## Midpoint α in triplet H₂: recovering the orbital tail

**Problem.** I use atomic units. Both electrons have the same spin, and $n$, $\tau$ and $\alpha$ refer to that spin channel. At the bond midpoint I have these values, made for the exercise and rounded to two significant figures:

| $R$ (bohr) | $\alpha$ | rounding half-width |
|---|---|---|
| 12 | 440 | 5 |
| 16 | 6400 | 50 |

Each atom contributes a real orbital with tail $Ae^{-\kappa r}$. I want $\kappa$, $A$ and their error bounds.

**Forward model.** My conventions are

$$\tau=\tfrac12\sum_i|\nabla\phi_i|^2,\qquad \alpha=\frac{\tau-|\nabla n|^2/(8n)}{\tau_{\rm unif}},\qquad \tau_{\rm unif}=\tfrac{3}{10}(6\pi^2n)^{2/3}n .$$

With atomic orbitals $a,b$ of overlap $S$, the occupied orbitals are $(a\pm b)/\sqrt{2(1\pm S)}$. At the midpoint $a=b$ and $\nabla a=-\nabla b$. The even orbital therefore supplies all of $n$, and the odd one all of $\tau$:

$$n=\frac{2A^2e^{-\kappa R}}{1+S},\qquad \tau=\frac{\kappa^2A^2e^{-\kappa R}}{1-S}=\frac{\kappa^2n}{2}\,\frac{1+S}{1-S}.$$

Since $\nabla n=0$, the reduced gradient $s$ vanishes and

$$\alpha=\frac{5\kappa^2}{3(12\pi^2A^2)^{2/3}}\,e^{2\kappa R/3}\,\frac{(1+S)^{5/3}}{1-S}.$$

I set the last factor to 1 and check that step below.

In the singlet bond with one doubly occupied orbital, each spin channel has $\tau=|\nabla n|^2/(8n)$, so $\alpha=0$ there.

**Inversion.** The ratio of the two readings removes $A$:

$$\kappa=\frac{3}{2(R_2-R_1)}\ln\frac{\alpha_2}{\alpha_1},\qquad A=\frac{e^{\kappa R_1/2}}{\sqrt{12\pi^2}}\left(\frac{5\kappa^2}{3\alpha_1}\right)^{3/4}.$$

**Errors.** Let $\varepsilon_i=\delta\alpha_i/\alpha_i$ be the relative half-widths. To first order,

$$d\kappa=\frac{3}{2(R_2-R_1)}\,(d\ln\alpha_2-d\ln\alpha_1),$$

$$d\ln A=\left(\frac{R_1}{2}+\frac{3}{2\kappa}\right)d\kappa-\frac34\,d\ln\alpha_1 .$$

Because $d\kappa$ itself contains $d\ln\alpha_1$, I collect terms before taking absolute values. With $c=\frac{3}{2(R_2-R_1)}\left(\frac{R_1}{2}+\frac{3}{2\kappa}\right)$, the worst-case bounds are

$$\delta\kappa=\frac{3(\varepsilon_1+\varepsilon_2)}{2(R_2-R_1)},\qquad \frac{\delta A}{A}=\left(c+\tfrac34\right)\varepsilon_1+c\,\varepsilon_2 .$$

**Result.**

- $\kappa=$ 1.004 ± 0.007 bohr⁻¹
- $A=$ 0.583 ± 0.036 bohr⁻³ᐟ²

The hydrogen 1s values, $\kappa=1$ and $A=\pi^{-1/2}$, lie within both bounds.

**Check on the overlap.** For normalised exponentials, $S=e^{-p}(1+p+p^2/3)$ with $p=\kappa R$. At $R_1$ my inferred $\kappa$ gives $S=$ 3.6 × 10⁻⁴. The dropped factor then exceeds 1 by 9.6 × 10⁻⁴, which is less than $\varepsilon_1=$ 0.011. At $R_2$ the excess is likewise below $\varepsilon_2$.

$R$ is varied in the plot of the midpoint $\alpha$ with and without the overlap factor, with $\kappa=$ 1.004 bohr⁻¹ and $A=$ 0.583 bohr⁻³ᐟ² held fixed and $S$ taken from the formula for normalised exponentials. The two curves merge well before the given values, whereas at short $R$ the one with the factor lies clearly higher and passes through a minimum.

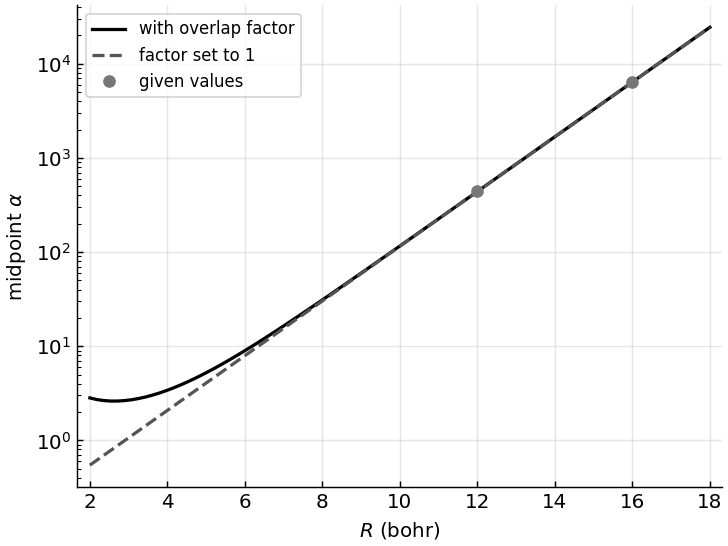

**Consequence for a meta-GGA.** Take an exchange energy density $-Cn^{4/3}F(s,\alpha)$ with constant $C$ and bounded $F$. Although $\alpha$ grows as $e^{2\kappa R/3}$, the midpoint energy density is bounded by a constant times $e^{-4\kappa R/3}$ at leading order in $S$. Multiplied by $R^6$, it still tends to zero, so it has no $R^{-6}$ tail.